\section*{The bias window that selects metal ions: comments on each phrase of the result}

\paragraph{The statement under comment.}
One pulse cycle occupies the times $0<t<T$. Let $J_m(t)$ and $J_g(t)$ be the numbers of metal ions and gas ions that reach the substrate sheath per area and time. The window $W$ is the set of times at which the substrate bias is on. It may be one interval or several; in general it is a measurable subset of $(0,T)$. The accelerated metal ions and the accelerated gas ions per area and cycle are
\begin{equation}
M(W)=\int_W J_m\,dt,\qquad G(W)=\int_W J_g\,dt .
\label{eq:doses}
\end{equation}
With $r(t)=J_m(t)/J_g(t)$ and $G_{\rm tot}=G\big((0,T)\big)$, the result reads as follows. For a gas-ion budget $0<D<G_{\rm tot}$, the largest $M(W)$ under the condition $G(W)\le D$ belongs to
\begin{equation}
W_\lambda=\{t:\ r(t)>\lambda\},\qquad G(W_\lambda)=D .
\label{eq:rule}
\end{equation}
If $r$ rises strictly to one peak and then falls strictly, $W_\lambda$ is one interval, and $r=\lambda$ at each of its ends that lies inside the cycle.

The premises are these.
\begin{enumerate}
\item $J_m$ and $J_g$ are continuous, positive and integrable on $(0,T)$.
\item The choice of $W$ does not change $J_m$ or $J_g$.
\item The ions are singly charged and cross the sheath without collisions. Transit and switching take no time, and the on-state sheath voltage $U$ is constant.
\item No set $\{t: r(t)=\lambda\}$ has positive length. The comment on ties removes this premise.
\end{enumerate}

\paragraph{On ``fixed on-state bias''.}
By premise 3 every ion that arrives during $W$ gains the energy $qU$, where $q$ is the elementary charge. This holds for both species, since the mass does not enter the energy gain. Suppose now that an accelerated metal ion is credited with a value $w_m(U)$ and an accelerated gas ion is charged with a cost $w_g(U)$, both positive. At constant $U$ these weights leave the integrals. One then maximises $w_mM(W)$ under $w_gG(W)\le w_gD$, which is the same problem as before. Counting ions is therefore enough.

If the on-state voltage followed a prescribed waveform $U(t)$, the weights would stay under the integrals. The quantity to compare with a constant would then be $w_m(U(t))J_m(t)/[w_g(U(t))J_g(t)]$, in place of $r(t)$.

\paragraph{On ``a constant'': why a suitable threshold exists.}
Define $g(\lambda)=G(W_\lambda)$. A higher threshold gives a smaller set, so $g$ does not increase with $\lambda$. To see that it is continuous, approach $\lambda$ from both sides. As $\mu$ decreases to $\lambda$, the sets $W_\mu$ grow and their union is $W_\lambda$. As $\mu$ increases to $\lambda$, they shrink to $\{r\ge\lambda\}$, which differs from $W_\lambda$ by a set of zero length (premise 4). Since $J_g$ is integrable, the doses converge to $g(\lambda)$ in both cases.

At the ends, $g(0)=G_{\rm tot}$ because $r>0$, and $g(\lambda)\to0$ as $\lambda\to\infty$ because $r$ is finite at each time. The intermediate value theorem supplies a $\lambda>0$ with $g(\lambda)=D$.

This $\lambda$ is unique. Suppose $\lambda<\mu$ both gave the dose $D$. Since $D>0$, $r$ exceeds $\mu$ somewhere; since $D<G_{\rm tot}$, $r$ is at most $\lambda$ somewhere. By continuity $r$ then lies between $\lambda$ and $\mu$ on a nonempty open set. That set carries a positive gas dose, so $g(\lambda)>g(\mu)$, a contradiction. Hence $g$ is continuous and strictly decreasing where $0<g<G_{\rm tot}$, and its inverse $\lambda(D)$ is continuous.

\paragraph{On ``maximises'': the comparison with every other window.}
Let $W$ be any window, and let $\chi_\lambda$ and $\chi_W$ equal 1 inside $W_\lambda$ and $W$ respectively, and 0 outside. Adding and subtracting $\lambda J_g$ gives
\begin{equation}
M(W_\lambda)-M(W)=\int_0^T(\chi_\lambda-\chi_W)\,(J_m-\lambda J_g)\,dt+\lambda\,[D-G(W)] .
\label{eq:compare}
\end{equation}
Write $J_m-\lambda J_g=J_g(r-\lambda)$ and look at the two factors of the integrand.
\begin{itemize}
\item Inside $W_\lambda$: $\chi_\lambda-\chi_W\ge0$ and $r-\lambda>0$.
\item Outside $W_\lambda$: $\chi_\lambda-\chi_W\le0$ and $r-\lambda\le0$.
\end{itemize}
The product is nowhere negative. The last term of (\ref{eq:compare}) is not negative either if $W$ respects the budget. Therefore $M(W_\lambda)\ge M(W)$.

Equality requires both terms to vanish. The second then gives $G(W)=D$, so the budget is spent in full. The first, together with premise 4, makes $W$ and $W_\lambda$ agree except on a set of zero length. Prescribing the gas dose and capping it thus lead to the same window.

\paragraph{On ties.}
Without premise 4 the ratio may stay at one value for a finite time, and $g$ may jump there. For some budgets no strict superlevel set then has the dose $D$. Take the smallest $\lambda$ with $g(\lambda)\le D$. The missing dose $D-g(\lambda)$ is at most the dose of the plateau $\{r=\lambda\}$. Add the part of the plateau that lies before a time $t_1$. Its dose varies continuously with $t_1$, so some $t_1$ makes the total equal to $D$. On the plateau $J_m-\lambda J_g=0$, so the sign argument below (\ref{eq:compare}) is unchanged. The enlarged window is optimal, but another part of the plateau with the same gas dose serves equally well.

\paragraph{On ``one interval'' and ``interior ends''.}
Let $r$ increase strictly up to $t_p$ and decrease strictly afterwards. Each branch takes a given value at most once, so premise 4 holds. Because $D>0$, the threshold lies below $r(t_p)$. If a time on the rising branch belongs to $W_\lambda$, so do all later times up to $t_p$. If a time on the falling branch belongs to it, so do all earlier times back to $t_p$. Hence $W_\lambda=(a,b)$ with $a<t_p<b$.

Suppose $a>0$. The time $a$ is not in $W_\lambda$, so $r(a)\le\lambda$. It is the limit of times in $W_\lambda$, so $r(a)\ge\lambda$. Thus $r(a)=\lambda$, and the same argument gives $r(b)=\lambda$ if $b<T$. An end that coincides with the start or finish of the cycle carries no such condition, which is why the statement speaks of interior ends.

\paragraph{On equal ratios as a stationarity condition.}
Shift an interval $(a,b)$ at fixed gas dose. Constant dose means $J_g(b)\,db=J_g(a)\,da$, hence
\begin{equation}
\frac{dM}{da}=J_m(b)\frac{db}{da}-J_m(a)=J_g(a)\,[\,r(b)-r(a)\,] .
\label{eq:shift}
\end{equation}
If the ratio is higher at the closing edge, a later window collects more metal ions; if it is higher at the opening edge, an earlier one does. Equal ratios make $M$ stationary, but they do so around a valley of $r$ as well as around a peak. For differentiable $r$ the second derivative at such a point is $J_g(a)[r'(b)\,db/da-r'(a)]$. It is negative when $r'(a)>0>r'(b)$ and positive when both signs are reversed. Stationarity therefore does not identify the best window by itself; the comparison (\ref{eq:compare}) does.

\paragraph{On the meaning of the constant.}
Let $M^*(D)$ be the largest metal dose at budget $D$, and take $D'>D$. Apply (\ref{eq:compare}) once with the threshold of $D$ and once with that of $D'$, each time using the other optimal window as $W$. The integrals are not negative, so
\begin{equation}
\lambda(D')\,(D'-D)\ \le\ M^*(D')-M^*(D)\ \le\ \lambda(D)\,(D'-D).
\end{equation}
Divide by $D'-D$ and let the budgets approach each other. Continuity of $\lambda(D)$ gives
\begin{equation}
\frac{dM^*}{dD}=\lambda(D).
\label{eq:price}
\end{equation}
The threshold is the number of metal ions gained per additional gas ion admitted. Since $r>\lambda$ throughout the window, the mean ratio satisfies $M^*/D>\lambda$. Consequently
\begin{equation}
\frac{d}{dD}\frac{M^*}{D}=\frac1D\left(\lambda-\frac{M^*}{D}\right)<0 .
\end{equation}
A larger budget yields more metal ions at a lower metal-to-gas ratio.

\paragraph{On finding the ends: a solvable pulse.}
Take Al$^+$ and Kr$^+$ ions arriving at a Si substrate. Their pulse shapes are assumed to be, with $s=t/\tau$,
\begin{equation}
J_m=A\,s^2\mathrm e^{-s},\qquad J_g=B\,\mathrm e^{-s/2},\qquad r=\frac AB\,s^2\mathrm e^{-s/2}.
\label{eq:model}
\end{equation}
Here $\mathrm e$ is the base of natural logarithms. The derivative $dr/ds=(A/B)\,s\,(2-s/2)\,\mathrm e^{-s/2}$ is positive for $s<4$ and negative for $s>4$. The ratio has one peak, at $s=4$, whereas the metal flux itself peaks at $s=2$.

Let the window run from $s=x$ to $s=y=\rho x$ with $\rho>1$, both ends inside the cycle. Equal ratios require $x^2\mathrm e^{-x/2}=\rho^2x^2\mathrm e^{-\rho x/2}$, that is $\rho^2=\mathrm e^{(\rho-1)x/2}$. Taking logarithms,
\begin{equation}
x=\frac{4\ln\rho}{\rho-1},\qquad y=\frac{4\rho\ln\rho}{\rho-1}.
\label{eq:ends}
\end{equation}
The gas dose is $D=2B\tau(\mathrm e^{-x/2}-\mathrm e^{-y/2})$. From (\ref{eq:ends}), $\mathrm e^{-x/2}=\rho^{-2/(\rho-1)}$, and the equal-ratio condition gives $\mathrm e^{-y/2}=\rho^{-2}\mathrm e^{-x/2}$. Hence
\begin{equation}
\frac{D}{2B\tau}=\rho^{-2/(\rho-1)}\left(1-\rho^{-2}\right).
\label{eq:rho}
\end{equation}
As the threshold falls, $x$ decreases and $y$ increases, so $\rho$ and the dose grow together. Equation (\ref{eq:rho}) therefore has at most one root. The amplitude $A$ does not appear in it: the window times need the gas flux and the shape of the ratio, but not the absolute metal flux.

Two integrations by parts give $\int s^2\mathrm e^{-s}ds=-(s^2+2s+2)\mathrm e^{-s}$, so the metal dose is
\begin{equation}
M^*=A\tau\left[(x^2+2x+2)\,\mathrm e^{-x}-(y^2+2y+2)\,\mathrm e^{-y}\right].
\label{eq:metal}
\end{equation}

\paragraph{On the numbers: Al$^+$ and Kr$^+$ at a Si substrate.}
The assumed parameters are $\tau=20$~$\mu$s, $A=3000$~nm$^{-2}$\,s$^{-1}$ and $B=1000$~nm$^{-2}$\,s$^{-1}$. The cycle lasts 500~$\mu$s, and the on-state sheath voltage is 50~V, so each accelerated ion of either species gains 50~eV. The budget is $D=0.01$ Kr$^+$ ions per nm$^2$ and cycle.

Equation (\ref{eq:rho}) gives $\rho=2.523$. By (\ref{eq:ends}) the bias should switch on at 48.6~$\mu$s and off at 123~$\mu$s. Both times lie inside the cycle. The ratio equals $\lambda=5.26$ at each edge, and its peak lies at 80~$\mu$s.

Equation (\ref{eq:metal}) gives $M^*=0.0606$ Al$^+$ ions per nm$^2$ and cycle, or 6.06 per Kr$^+$ ion. With the bias on for the whole cycle the model gives 3.00 Al$^+$ per Kr$^+$. The window accepts 25.0\,\% of the Kr$^+$ ions and 50.5\,\% of the Al$^+$ ions. By (\ref{eq:price}), a small increase of the budget adds 5.26 Al$^+$ ions per extra Kr$^+$ ion, which is less than the mean ratio in the window.

When in the cycle is the flux ratio high enough for the bias to be on? The plot shows $r(t)$ over the first 300~$\mu$s for $\tau=20$~$\mu$s, $A=3000$~nm$^{-2}$\,s$^{-1}$ and $B=1000$~nm$^{-2}$\,s$^{-1}$, with the threshold $\lambda$ that belongs to the budget $D=0.01$~nm$^{-2}$. The curve lies above the threshold only between the two switching times, and it crosses $\lambda$ at both of them.

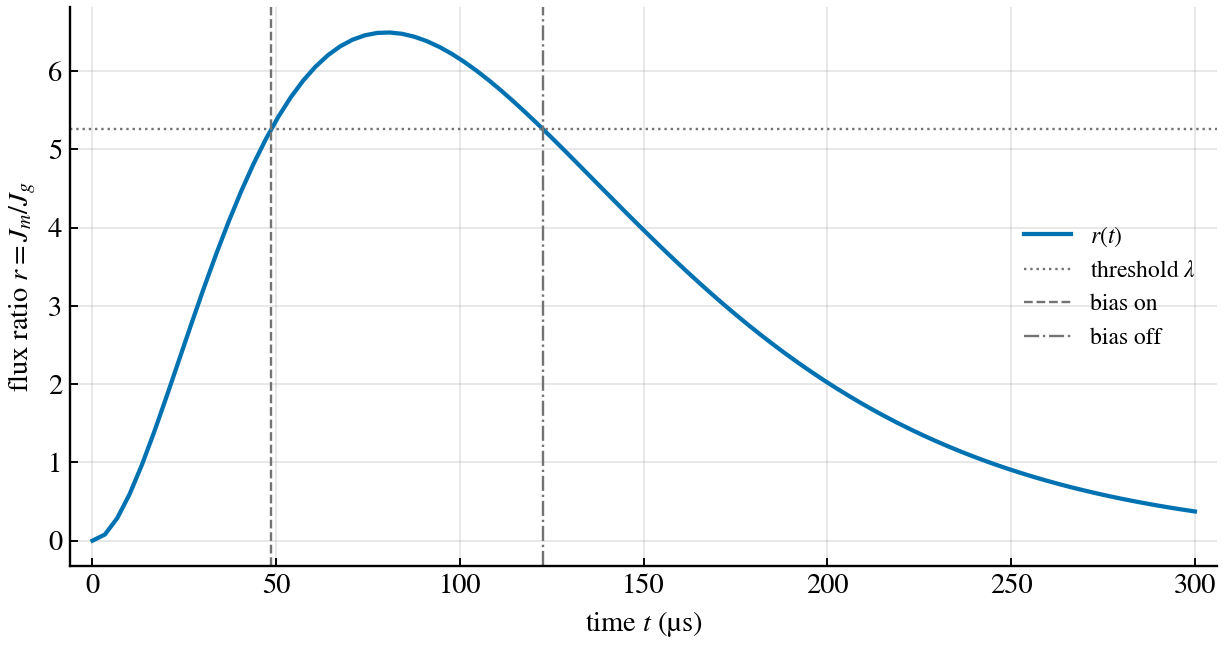

For comparison, centre a window on the peak of the Al$^+$ flux, from $s=2-w$ to $s=2+w$, and give it the same Kr$^+$ dose. Its gas dose is $4B\tau\,\mathrm e^{-1}\sinh(w/2)$, so
\begin{equation}
\sinh\frac w2=\frac{\mathrm e\,D}{4B\tau}.
\end{equation}
This window runs from 26.7~$\mu$s to 53.3~$\mu$s and accelerates 0.0417 Al$^+$ ions per nm$^2$. The optimal window accelerates 1.45 times as many at the same Kr$^+$ dose. At this budget the optimal window contains the peak of the flux ratio but not the peak of the metal flux.